\section*{Thermal stresses in a circular line inside an elastically different dielectric}

A metal line bonded to a dielectric with a smaller expansion coefficient cannot shrink freely when the two are cooled together. We derive the resulting stress in a long line of circular cross-section, and from it the elastic energy released when a void gives up its metal to the line. At each question, write down your answer before reading on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The line is a cylinder of radius $a$ along the $z$ axis of cylindrical coordinates $(r,\theta,z)$. The dielectric, called the matrix, fills $a<r<b$. Its outer surface is free of traction, and no net axial force acts on the composite. An infinite matrix means the limit $b\to\infty$ at fixed $a$.
\item Both materials are homogeneous, isotropic and linearly elastic, the strains are small, and the material constants do not depend on temperature. The line has Lam\'e constants $L$ and $G$, where $G$ is the shear modulus, bulk modulus $B=L+2G/3$ and linear expansion coefficient $\alpha$. The matrix has $L_m$, $G_m$, $B_m$ and $\alpha_m$. The shear and bulk moduli are positive.
\item The composite is free of stress at a temperature $T_0$ and is brought to a uniform temperature $T$. There is no body force, and no plastic flow or diffusion takes place during the change.
\item The interface is bonded and carries no stress of its own, so displacement and traction are continuous across it.
\item The composite is much longer than $b$. In the stretch under study, far from the ends, the deformation is axially symmetric, without twist, and has strains independent of $z$. Plane cross-sections stay plane.
\end{enumerate}

Tensile stress counts as positive. We define the temperature drop and the mismatch strain by
\begin{equation}
\Delta T=T_0-T,\qquad e=(\alpha-\alpha_m)\,\Delta T .
\label{eq:mismatch}
\end{equation}
Thus $e>0$ when a line that has the larger expansion coefficient is cooled.

\subsection*{Step 1. Put the temperature into Hooke's law}

\textbf{Predict.} If the line is made to shrink just as the free matrix does, in all three directions, what stress does it carry?

\medskip
Measure the displacement from the state in which the whole composite has contracted uniformly by $\alpha_m\Delta T$, and let $\varepsilon_{ij}$ be the strain of this displacement. The total strain since $T_0$ is then $\varepsilon_{ij}-\alpha_m\Delta T\,\delta_{ij}$, with $\delta_{ij}$ the Kronecker symbol. The elastic strain is the total strain minus the free thermal strain. The latter is $-\alpha_m\Delta T\,\delta_{ij}$ in the matrix and $-\alpha\Delta T\,\delta_{ij}$ in the line, so the elastic strain is $\varepsilon_{ij}$ in the matrix and $\varepsilon_{ij}+e\,\delta_{ij}$ in the line. Hooke's law, with $3L+2G=3B$ and summation over repeated indices, gives
\begin{equation}
\begin{aligned}
\sigma_{ij}&=L\,\varepsilon_{kk}\,\delta_{ij}+2G\,\varepsilon_{ij}+3Be\,\delta_{ij} &&(r<a),\\
\sigma_{ij}&=L_m\,\varepsilon_{kk}\,\delta_{ij}+2G_m\,\varepsilon_{ij} &&(r>a).
\end{aligned}
\label{eq:hooke}
\end{equation}
A line that follows the free matrix has $\varepsilon_{ij}=0$ and carries the hydrostatic stress $3Be$. This stress pulls on the interface, and an unstrained matrix offers no traction to balance it. The interface must therefore move.

\subsection*{Step 2. Solve the equation of equilibrium}

\textbf{Predict.} Does $e$ appear in the differential equation for the displacement? Which functions of $r$ solve that equation?

\medskip
By premise 5 the displacement has a radial part $u(r)$ and an axial part $\varepsilon_0z$. The constant $\varepsilon_0$ is the same in both materials because they are bonded. The shear strains in these coordinates vanish, and the normal strains are
\begin{equation}
\varepsilon_{rr}=\frac{du}{dr},\qquad
\varepsilon_{\theta\theta}=\frac{u}{r},\qquad
\varepsilon_{zz}=\varepsilon_0 .
\label{eq:strain}
\end{equation}
The stresses are then independent of $\theta$ and $z$ and have no shear components, which satisfies the azimuthal and axial force balances. The radial balance reads
\begin{equation}
\frac{d\sigma_{rr}}{dr}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}=0 .
\label{eq:balance}
\end{equation}
Insert \eqref{eq:hooke} and \eqref{eq:strain}, writing a prime for $d/dr$. In the line, the first term is $L(u'+u/r)'+2Gu''$ and the second is $2G(u'/r-u/r^2)=2G(u/r)'$. Their sum gives
\begin{equation}
(L+2G)\,\frac{d}{dr}\left[\frac{1}{r}\,\frac{d(ru)}{dr}\right]=0 .
\label{eq:navier}
\end{equation}
The uniform term $3Be$ has dropped out, so the mismatch will enter through the boundary conditions. The matrix obeys the same equation with its own constants. Since $L+2G=B+4G/3$ is positive, the bracket is constant, and a second integration gives a combination of $r$ and $1/r$. A finite displacement on the axis excludes $1/r$ from the line. With dimensionless constants $A$, $C$ and $D$,
\begin{equation}
u=Ar\quad(r<a),\qquad u=Cr+D\,\frac{a^2}{r}\quad(r>a).
\label{eq:displacement}
\end{equation}

\subsection*{Step 3. Write down the stresses}

\textbf{Predict.} Is the stress in the line largest on the axis or at the interface? Does the $1/r$ term change the volume of any part of the matrix?

\medskip
In the line $\varepsilon_{rr}=\varepsilon_{\theta\theta}=A$, so the stress is uniform. The radial and hoop stresses share one value, the transverse stress $\sigma_t$. With $\sigma_z$ for the axial stress in the line,
\begin{equation}
\begin{aligned}
\sigma_t&=2(L+G)A+L\varepsilon_0+3Be,\\
\sigma_z&=2LA+(L+2G)\varepsilon_0+3Be .
\end{aligned}
\label{eq:inside}
\end{equation}
In the matrix $\varepsilon_{rr}=C-Da^2/r^2$ and $\varepsilon_{\theta\theta}=C+Da^2/r^2$. The terms in $D$ cancel in the trace, so they describe shear without change of volume. The matrix stresses are
\begin{equation}
\begin{aligned}
\sigma_{rr}&=2(L_m+G_m)C+L_m\varepsilon_0-2G_mD\,a^2/r^2,\\
\sigma_{\theta\theta}&=2(L_m+G_m)C+L_m\varepsilon_0+2G_mD\,a^2/r^2,\\
\sigma_{zz}&=2L_mC+(L_m+2G_m)\varepsilon_0 .
\end{aligned}
\label{eq:outside}
\end{equation}

\subsection*{Step 4. Let the matrix become infinite}

\textbf{Predict.} Can a soft matrix fix the length of a stiff line?

\medskip
Four conditions determine $A$, $C$, $D$ and $\varepsilon_0$. Let $f=a^2/b^2$ be the fraction of the cross-section that the line occupies. Zero traction at $r=b$ and zero net axial force require
\begin{equation}
\begin{aligned}
2(L_m+G_m)C+L_m\varepsilon_0&=2G_mDf,\\
(1-f)\left[2L_mC+(L_m+2G_m)\varepsilon_0\right]&=-f\sigma_z .
\end{aligned}
\label{eq:outer}
\end{equation}
Continuity of $u$ and of $\sigma_{rr}$ at $r=a$ requires
\begin{equation}
A=C+D,\qquad \sigma_t=2(L_m+G_m)C+L_m\varepsilon_0-2G_mD .
\label{eq:interface}
\end{equation}
These four equations are linear in the unknowns, with coefficients continuous in $f$. If they have a unique solution at $f=0$, Cramer's rule shows that it is the limit of the solution for $b\to\infty$. We therefore set $f=0$ and check uniqueness as we go.

The equations \eqref{eq:outer} become a homogeneous pair for $C$ and $\varepsilon_0$, with determinant
\begin{equation}
2(L_m+G_m)(L_m+2G_m)-2L_m^2=6G_mB_m>0 .
\end{equation}
Hence
\begin{equation}
C=0,\qquad \varepsilon_0=0 .
\label{eq:fixed}
\end{equation}
An infinite matrix fixes the axial strain of the line for any positive $G_m$ and $B_m$. The axial force in the line is balanced by a matrix stress $-f\sigma_z/(1-f)$, which tends to zero as the area that carries it grows.

\subsection*{Step 5. Match the line to the matrix}

\textbf{Predict.} Which of the matrix constants $L_m$ and $G_m$ survives in the result? For $e>0$, which is larger, $\sigma_t$ or $\sigma_z$?

\medskip
With \eqref{eq:fixed}, the conditions \eqref{eq:interface} reduce to $D=A$ and
\begin{equation}
\sigma_t=-2G_mA .
\label{eq:spring}
\end{equation}
The matrix acts as a radial spring whose stiffness is set by $G_m$. The constant $L_m$ has disappeared because the remaining deformation of the matrix preserves volume. Equating \eqref{eq:spring} to $\sigma_t$ from \eqref{eq:inside} gives $-2G_mA=2(L+G)A+3Be$, or
\begin{equation}
A=-\frac{3Be}{2(G_m+L+G)} .
\label{eq:A}
\end{equation}
The sum $G_m+L+G=G_m+B+G/3$ is positive, which completes the proof of uniqueness. Substituting \eqref{eq:A} into \eqref{eq:spring} gives the transverse stress:
\begin{equation}
\boxed{\;\sigma_t=3Be\,\frac{G_m}{G_m+L+G}\;}
\label{eq:st}
\end{equation}
For the axial stress, use $\sigma_z=2LA+3Be$ from \eqref{eq:inside} and $A=-\sigma_t/(2G_m)$ from \eqref{eq:spring}:
\begin{equation}
\boxed{\;\sigma_z=3Be-\frac{L}{G_m}\,\sigma_t=3Be\,\frac{G_m+G}{G_m+L+G}\;}
\label{eq:sz}
\end{equation}
These results hold under premises 1 to 5 in the limit $b\to\infty$, and they do not contain the radius $a$. For $e>0$ both stresses are tensile, and the axial one is the larger, since $\sigma_z/\sigma_t=1+G/G_m$. The mean stress in the line is
\begin{equation}
\sigma_h=\frac{2\sigma_t+\sigma_z}{3}=Be\,\frac{3G_m+G}{G_m+L+G} .
\label{eq:sh}
\end{equation}
In the matrix, \eqref{eq:outside} becomes
\begin{equation}
\sigma_{rr}=-\sigma_{\theta\theta}=\sigma_t\,\frac{a^2}{r^2},\qquad \sigma_{zz}=0 .
\label{eq:matrix}
\end{equation}
For $e>0$ the dielectric is in radial tension and hoop compression, with zero mean stress.

\subsection*{Step 6. Examine the limits}

\textbf{Predict.} Does the line become free of stress as $G_m\to0$? What happens as $G_m\to\infty$?

\medskip
Take $G_m\to0$ after $b\to\infty$, so that the length of the line remains fixed. Equations \eqref{eq:st} and \eqref{eq:sz} give
\begin{equation}
\sigma_t\to0,\qquad \sigma_z\to Ee,\qquad E=\frac{3BG}{L+G},
\end{equation}
where $E$ is Young's modulus of the line. This is the stress in a bar with clamped ends and free sides. For $G_m\to\infty$ the interface cannot move, and both stresses tend to the value $3Be$ of Step 1. Differentiating \eqref{eq:sh} gives
\begin{equation}
\frac{\partial\sigma_h}{\partial G_m}=\frac{3B^2e}{(G_m+L+G)^2},
\end{equation}
so for $e>0$ the mean tension rises monotonically from $Ee/3$ to $3Be$ as the dielectric is made stiffer.

\subsection*{Step 7. Find the energy available to a void}

\textbf{Predict.} If extra metal swells the line equally in all directions, is the energy released per unit added volume $\sigma_t$, $\sigma_z$ or $\sigma_h$?

\medskip
The elastic energy density is half the sum of the products of stress and elastic strain. The elastic strains of the line are $A+e$ in the two transverse directions and $e$ along the axis, so its energy density is $\sigma_t(A+e)+\sigma_ze/2$. In the matrix $\varepsilon_{\theta\theta}=-\varepsilon_{rr}=Aa^2/r^2$, and \eqref{eq:matrix} gives the density $-\sigma_tAa^4/r^4$. The energy per unit length is
\begin{equation}
\begin{aligned}
W&=\pi a^2\left[\sigma_t(A+e)+\frac{\sigma_ze}{2}\right]-\int_a^\infty\sigma_tA\,\frac{a^4}{r^4}\,2\pi r\,dr\\
&=\pi a^2\left[\sigma_t(A+e)+\frac{\sigma_ze}{2}-\sigma_tA\right]=\frac{3}{2}\,\pi a^2\,\sigma_he .
\end{aligned}
\label{eq:energy}
\end{equation}
Now suppose that, after cooling, atoms leave a void in a distant part of the line and are added uniformly to our stretch. Assume that they swell its stress-free shape isotropically by a small volume fraction $v$. Each stress-free length grows by the fraction $v/3$, so $e$ is replaced by $e-v/3$ in the elastic problem. Because $\sigma_h$ is proportional to $e$, the energy \eqref{eq:energy} is proportional to $e^2$, and
\begin{equation}
W(v)=W(0)\left(1-\frac{v}{3e}\right)^2,\qquad
\left.\frac{dW}{dv}\right|_{v=0}=-\frac{2}{3e}\,W(0)=-\pi a^2\sigma_h .
\end{equation}
The added volume per unit length is $\pi a^2v$. The stretch and its matrix therefore initially release the energy $\sigma_h$ per unit volume of metal received. For $e>0$ this is a driving force for void growth that needs no current, and it falls to zero at $v=3e$.

\subsection*{Numerical illustration: a model ruthenium line in silicon dioxide}

Let the composite be free of stress at 400~$^\circ$C and be cooled to 25~$^\circ$C. All the material constants below are assumed round parameters, so the results belong to the model and are not data on ruthenium or silicon dioxide. For the line we assume $L=$~200~GPa, $G=$~180~GPa and $\alpha=$~6.5 × 10⁻⁶~K$^{-1}$. For the dielectric we assume $G_m=$~30~GPa and $\alpha_m=$~5.0 × 10⁻⁷~K$^{-1}$.

\medskip
\textbf{Predict.} Is the axial stress closer to the clamped-bar value $Ee$ or to the rigid-matrix value $3Be$?

\medskip
The line has $B=$~320~GPa and $E=$~455~GPa. With $\Delta T=$~375~K, equation \eqref{eq:mismatch} gives $e=$~0.225\,\%. The two limiting stresses are $Ee=$~1.02~GPa and $3Be=$~2.16~GPa, and the denominator is $G_m+L+G=$~410~GPa. Equations \eqref{eq:st}, \eqref{eq:sz} and \eqref{eq:sh} then give
\begin{center}
\begin{tabular}{lcr}
Transverse stress & $\sigma_t$ & 0.158 GPa\\
Axial stress & $\sigma_z$ & 1.11 GPa\\
Mean stress & $\sigma_h$ & 0.474 GPa
\end{tabular}
\end{center}
The axial stress is closer to the clamped-bar value, which it exceeds by 8.1\,\%. The dielectric yields radially, leaving a transverse stress of 7.3\,\% of the rigid-matrix value. Giving the dielectric the shear modulus of the line would raise $\sigma_t$ to 0.694~GPa and $\sigma_h$ to 0.926~GPa. With the assumed softer dielectric, the mean tension that drives void growth in the model line is 0.474~GPa, and it is fully relieved when the added metal amounts to $3e=$~0.675\,\% of the line's volume.

The shear modulus $G_m$ of the dielectric is varied in the plot of the three stresses, with $L=$~200~GPa, $G=$~180~GPa and $e=$~0.225\,\% held fixed. As the dielectric stiffens, $\sigma_t$, $\sigma_h$ and $\sigma_z$ rise from their clamped-bar values $0$, $Ee/3$ and $Ee$ to the common limit $3Be$, and each is halfway there at $G_m=L+G=$~380~GPa. The assumed $G_m=$~30~GPa lies well on the soft side of this crossover, where the stress in the line is mainly axial.

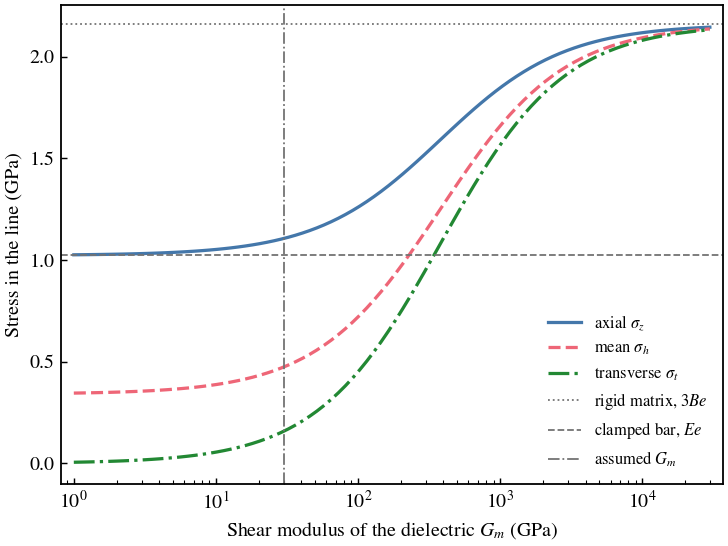

